SELF-ENERGY OF A BOUND ELECTRON IN A MAGNETIC FIELD, TO ALL ORDERS IN Zα

Premises and conventions

Units are ħ = c = 1 and the metric is (+,−,−,−). The electron has mass m and charge −e, and α = e²/4π. With β = γ⁰ put u^μ = βγ^μ = (1, u), so that u is the vector of Dirac velocity matrices. The nucleus is a spinless, infinitely heavy point charge with Zα < √3/2. The Dirac Hamiltonian is

h = h₀ + U,  h₀ = u·p + βm,  U = −Zα/r.

Its eigenstates are |n⟩, with energies E_n, and a sum ∑_n includes both continua. The reference state |a⟩ is one of the two 1s states, with angular momentum projection m_j = ±1/2.

A uniform magnetic field B along z, with vector potential A = B×r/2, adds the perturbation

V = e u·A = (eB/2)(r×u)_z,

with matrix elements V_nn′ = ⟨n|V|n′⟩. A level shift linear in B defines a contribution to the g factor through ΔE = Δg μ_B B m_j, where μ_B = e/2m.

The quantity treated is the shift of first order in B due to one self-energy photon loop; vacuum polarisation is excluded. The photon is taken in Feynman gauge with a small mass λ, and Ω = √(k² + λ²). Ultraviolet divergences are regulated in d = 4 − 2ε dimensions. The limit ε → 0 is taken first and λ → 0 second.

The electron propagator, and the photon loop around an operator X, are

G(z) = ∑_n |n⟩⟨n| / [z − E_n(1 − i0)],

L[X] = 4πα ∫d³k/(2π)³ (i/2π)∫dω u_μ exp(ik·r) X(ω) u^μ exp(−ik·r) / (Ω² − ω² − i0).  (1)

The self-energy operator is Σ(E) = L[G(E − ω)], and Σ_R(E) = Σ(E) − βδm, where δm is the mass shift of the free electron. The starting point is the Furry-picture rule: the one-loop shift of an eigenstate in a static external field is the expectation value of Σ_R, built with the propagator in that field and taken at the eigenvalue.

Statement

The shift linear in B is

ΔE = ΔE_ir + ΔE_red + ΔE_ver,  (2)

with the irreducible, reducible and vertex terms

ΔE_ir = ⟨δa|Σ_R(E_a)|a⟩ + ⟨a|Σ_R(E_a)|δa⟩,  (3)

ΔE_red = ⟨a|Σ′(E_a)|a⟩ V_aa,  (4)

ΔE_ver = ⟨a|Λ_V|a⟩,  Λ_V = L[G(E_a − ω) V G(E_a − ω)].  (5)

Here Σ′ = dΣ/dE, and |δa⟩ = ∑_n |n⟩V_na/(E_a − E_n), summed over states with E_n ≠ E_a. The states and propagators belong to h, so these formulas contain all orders in Zα. They have the following properties.

(a) ΔE_ir is finite in the ultraviolet and in the infrared.

(b) ΔE_red and ΔE_ver have the ultraviolet poles −CV_aa and +CV_aa, with C = α/(4πε). They cancel by the Ward identity Z₁ = Z₂.

(c) The reference-state terms of ΔE_red and ΔE_ver, those whose intermediate states all lie in the 1s level, diverge as +(α/π)V_aa ln(m/λ) and −(α/π)V_aa ln(m/λ). Their sum has a finite limit, which contributes

Δg_ref = −(8α/3π) g_D ∫₀^∞ M(k)² dk/k.  (6)

The Dirac g factor g_D and the magnetic form factor M are given in (14) and (16).

Proof

Step 1. The frequency integral

Insert the sum for G into (1). For E_n > 0 the electron pole lies above the real ω axis, so close the contour below, around the photon pole ω = Ω. For E_n < 0 the electron pole lies below, so close the contour above, around ω = −Ω. With τ_n the sign of E_n, both cases give

f_n(E) = (i/2π)∫dω 1/[(Ω² − ω² − i0)(E − ω − E_n(1 − i0))] = τ_n/[2(Ω + τ_n(E_n − E))Ω].

Since 1s is the lowest level of positive energy, τ_n(E_n − E_a) equals Δ_n = |E_n − E_a|. At E = E_a the weight and its energy derivative are therefore

f_n = τ_n/[2(Ω + Δ_n)Ω],  f′_n = 1/[2(Ω + Δ_n)²Ω].  (7)

Thus Σ(E_a) is a sum of operators of the form Y|n⟩⟨n|Y† with real coefficients, and it is Hermitian.

Step 2. Expansion in the field

Both V and the photon loop conserve the angular momentum about z. They do not mix the two 1s states, so non-degenerate perturbation theory applies. To first order in B the eigenvalue, eigenstate and propagator of h + V are

E_a + V_aa,  |a⟩ + |δa⟩,  G + GVG.

The last expression follows from iterating the resolvent identity G_B = G + GVG_B for the propagator G_B in the field. The state stays normalised to this order because ⟨a|δa⟩ = 0.

Insert the three expressions into the Furry-picture rule and collect the terms linear in B. The change of the state gives (3), which is real because Σ_R(E_a) is Hermitian. The change of the energy argument gives (4), and the change of the propagator gives (5). The counterterm depends on neither E nor B, so it is absent from (4) and (5). This proves (2).

To write (4) and (5) as sums over states, define J^μ(a,n) = ⟨a|u^μ exp(ik·r)|n⟩. Then

ΔE_red = 4πα V_aa ∫d³k/(2π)³ ∑_n f′_n J_μ(a,n) J^μ(a,n)*,  (8)

ΔE_ver = 4πα ∫d³k/(2π)³ ∑_nn′ w_nn′ J_μ(a,n) V_nn′ J^μ(a,n′)*.  (9)

Splitting the product of the two electron denominators into partial fractions gives w_nn′ = (f_n − f_n′)/(E_n − E_n′). For energies of equal sign this becomes

w_nn′ = −1/[2(Ω + Δ_n)(Ω + Δ_n′)Ω],

which equals −f′_n when the energies coincide.

Step 3. Ultraviolet poles

With G₀ the propagator of h₀, the resolvent identity gives

G = G₀ + G₀UG₀ + G₀UGUG₀.

By power counting, a loop with one electron propagator diverges linearly, a loop with two diverges logarithmically, and a loop with three or more converges. The poles therefore lie in L[G₀], L[G₀UG₀] and L[G₀VG₀].

Introduce the four-momenta P = (E, p) and K = (ω, k), and write γP for γ_μP^μ. Equation (1) gives L[G₀] = βΣ₀, where

Σ₀ = −4πα i ∫d^dK/(2π)^d γ_μ(γP − γK + m)γ^μ / [((P − K)² − m² + i0)(K² − λ² + i0)].

Combine the denominators with a Feynman parameter x and shift to q = K − xP. The denominator becomes (q² − D + i0)², with D = xm² + (1 − x)λ² − x(1 − x)P², and the term odd in q drops out. Including a factor m^(2ε) that keeps α dimensionless, the remaining integral is

m^(2ε) ∫d^dq/(2π)^d (q² − D + i0)⁻² = iΓ(ε)(4πm²/D)^ε/(4π)² = i/[(4π)²ε] + finite.  (10)

In the coefficient of the pole one may set d = 4, where γ_μγ^μ = 4 and γ_μγ^νγ^μ = −2γ^ν. The pole of Σ₀ is then

C ∫₀¹ [4m − 2(1 − x)γP] dx = 3Cm − C(γP − m).

The term 3Cm is the pole of δm, the value of Σ₀ at γP = m. Since β(γP − m) = E − h₀,

L[G₀] − βδm = −C(E − h₀) + finite.  (11)

Next take any potential W = u^νW_ν(r); both U and V have this form. At large K the integrand of L[G₀WG₀] has the denominator (K²)³ and contains the matrix γ_μ(γK)γ^ν(γK)γ^μ. Averaging over the directions of K turns this matrix into

(K²/4) γ_μγ_ργ^νγ^ργ^μ = K²γ^ν.

What remains has the large-momentum form of (10), with the prefactor −4πα i. Hence

L[G₀WG₀] = CW + finite.  (12)

The free self-energy and vertex define the renormalisation constants Z₂ and Z₁. Their pole parts are Z₂ = 1 − C from (11) and Z₁ = 1 − C from (12). The equality is the Ward identity: dG₀/dE = −G₀², so the vertex with W = 1 is minus the energy derivative of the self-energy.

Adding (11) to (12) with W = U, and then using (12) with W = V, gives

Σ_R(E) = −C(E − h) + finite,  Λ_V = CV + finite.

The pole of (3) vanishes because (E_a − h)|a⟩ = 0. The pole of Σ′ is −C, so (4) has the pole −CV_aa, while (5) has +CV_aa. This proves (b) and the ultraviolet part of (a).

Step 4. Matrix elements within the 1s level

Put s = √(1 − (Zα)²), ζ = mZα and b = Zα/(1 + s). The energy is E_a = ms. With a two-component spinor χ, the Pauli matrices σ and the unit vector r̂, the wave function is

ψ = R(r) (χ, ib σ·r̂ χ)/√(4π(1 + b²)),

ρ(r) = r²R² = (2ζ)^(2s+1) r^(2s) exp(−2ζr)/Γ(2s + 1).

Substitution confirms the radial Dirac equations b(R′ + 2R/r) = (E_a − m − U)R and −R′ = b(E_a + m − U)R. The density ρ has unit integral and mean radius ⟨r⟩ = (2s + 1)/(2ζ).

Use i[σ, σ·r̂] = 2σ×r̂ and 2b/(1 + b²) = Zα. As matrices acting on χ, the density and the current are

ψ†ψ = R²/4π,  ψ†uψ = Zα (R²/4π) σ×r̂.  (13)

The angular average of r̂×(σ×r̂) is 2σ/3. Within the level V therefore equals (eB/3)Zα⟨r⟩σ_z = g_D μ_B B σ_z/2, with

g_D = (2/3)(1 + 2s).  (14)

The angular averages of exp(ik·r) and r̂ exp(ik·r) are j₀(kr) and i k̂ j₁(kr), where j₀ and j₁ are spherical Bessel functions and k̂ is the unit vector along k. By (13), the time and space parts of J^μ within the level are

J⁰ = F(k),  J = iM(k) σ×k̂,  F = ∫₀^∞ ρ j₀(kr) dr,  M = Zα ∫₀^∞ ρ j₁(kr) dr.

Put t = k/(2ζ) and θ = arctan t. Insert j₀(x) = sin x/x and j₁(x) = sin x/x² − cos x/x, and use

∫₀^∞ y^(N−1) exp(−y + ity) dy = Γ(N)(cos θ)^N exp(iNθ)

with N = 2s and N = 2s − 1, both positive by the premise on Zα. The results are

F = (cos θ)^(2s) sin(2sθ)/(2st),  (15)

M = Zα (cos θ)^(2s) [sin((2s − 1)θ)/((2s − 1) sin θ) − cos(2sθ)]/(2st).  (16)

At small k, F → 1 and M → g_D k/(4m). At large k both fall at least as fast as k^(−2s−1).

Step 5. Infrared divergences

At λ = 0 one has Ω = k, and the measure is k²dk. By (7), f_n grows no faster than 1/k² as k → 0, so ΔE_ir converges there. This completes (a).

Every state outside the 1s level is separated from E_a by a gap. If at least one intermediate state lies outside the level, f′_n and w_nn′ also grow no faster than 1/k², and these terms of (8) and (9) converge at small k.

The reference-state terms remain, with f′ = Ω⁻³/2 and w = −Ω⁻³/2. Their sums over states are products of the spin matrices of Step 4. The reducible term contains

J_μJ^μ† = F² − M²(σ×k̂)·(σ×k̂) = F² − 2M².

In the vertex term V, proportional to σ_z, stands between the two currents. The average of δ_il − k̂_i k̂_l over directions is (2/3)δ_il, and ∑_i σ_iσ_zσ_i = −σ_z. The average of J_μσ_zJ^μ† is therefore (F² + 2M²/3)σ_z.

The angular integration turns 4πα (Ω⁻³/2) d³k/(2π)³ into (α/π)k²dk/Ω³. Dividing by μ_B B m_j and putting η = λ/(2ζ) gives the reference-state terms

Δg_red,ref = (α/π) g_D ∫₀^∞ (F² − 2M²) t²dt/(t² + η²)^(3/2),  (17)

Δg_ver,ref = −(α/π) g_D ∫₀^∞ (F² + 2M²/3) t²dt/(t² + η²)^(3/2).  (18)

Both converge at large t. At small t both brackets tend to 1, and for a fixed upper limit t₀

∫₀^t₀ t²dt/(t² + η²)^(3/2) = arsinh(t₀/η) − t₀/√(t₀² + η²),

which behaves as ln(2t₀/η) − 1 for η → 0. This gives the two logarithms stated in (c).

In the sum of (17) and (18) the F² terms cancel at every t, leaving −8M²/3. Because M vanishes linearly at t = 0, the limit η → 0 can be taken under the integral, and it gives (6). This proves (c), and with (a) and (b) it shows that the total (2) is finite.

To leading order in Zα, set s = 1 in (14) and (16). Then M = Zα t/(1 + t²)². Since ∫₀^∞ t dt/(1 + t²)⁴ = 1/6,

Δg_ref → −(8/9)(α/π)(Zα)².  (19)

Numerical illustration: the 1s g factor of hydrogen-like silicon

Take Z = 14 and the model nucleus of the premises. Then Zα = 0.102163 and s = 0.9947677, and (14) gives g_D = 1.9930236.

The ultraviolet poles of the reducible and vertex contributions to g are ∓g_Dα/(4πε), with g_Dα/4π = 0.0011574. The coefficient of their infrared logarithms is g_Dα/π = 0.0046294. Numerical integration of (17) and (18) with the form factors (15) and (16) gives, for three values of the regulator:

η = 0.1:  10⁶Δg_red,ref = 5461.880,  10⁶Δg_ver,ref = -5480.776,  sum -18.896

η = 0.001:  10⁶Δg_red,ref = 26315.244,  10⁶Δg_ver,ref = -26336.700,  sum -21.456

η = 0.00001:  10⁶Δg_red,ref = 47634.402,  10⁶Δg_ver,ref = -47655.859,  sum -21.457

From the second value of η to the third, each term grows in magnitude by 0.02132, which is g_Dα/π times the logarithm of the ratio of the two photon masses. Their sum tends to the limit (6),

Δg_ref = −2.1457 × 10⁻⁵,

for which the leading-order form (19) gives −2.1550 × 10⁻⁵. The number Δg_ref is the reference-state part of the correction in Feynman gauge. The whole self-energy correction to g is this part plus the contributions of (3) and of the remaining terms of (8) and (9), whose sum is free of both regulators by Steps 3 and 5.

Step 5 gives the finite remainder Δg_ref of the two infrared logarithms both to all orders in Zα, in (6), and to leading order, in (19); the figure shows the two as functions of Z for the point nucleus, in the limit λ → 0. For silicon the full result is smaller in magnitude than the leading-order form by only 0.43 percent. The gap widens with Z, as the full result grows more slowly than (Zα)².

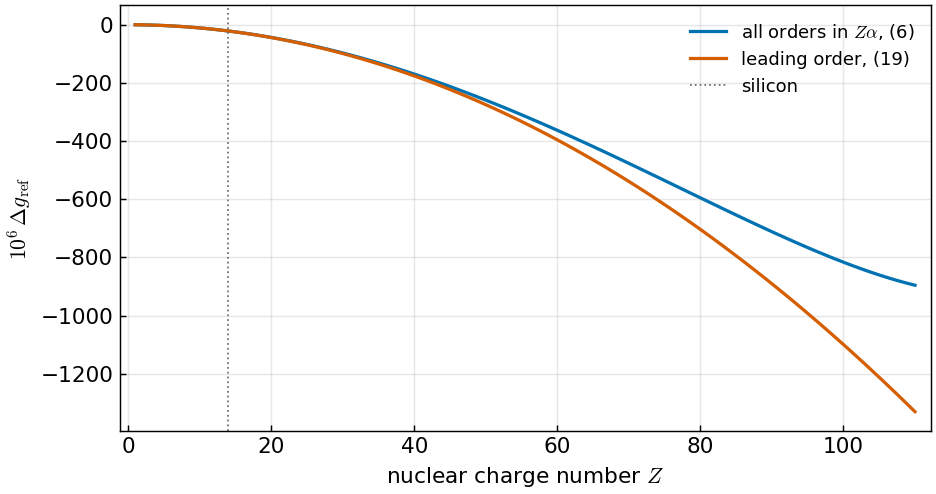

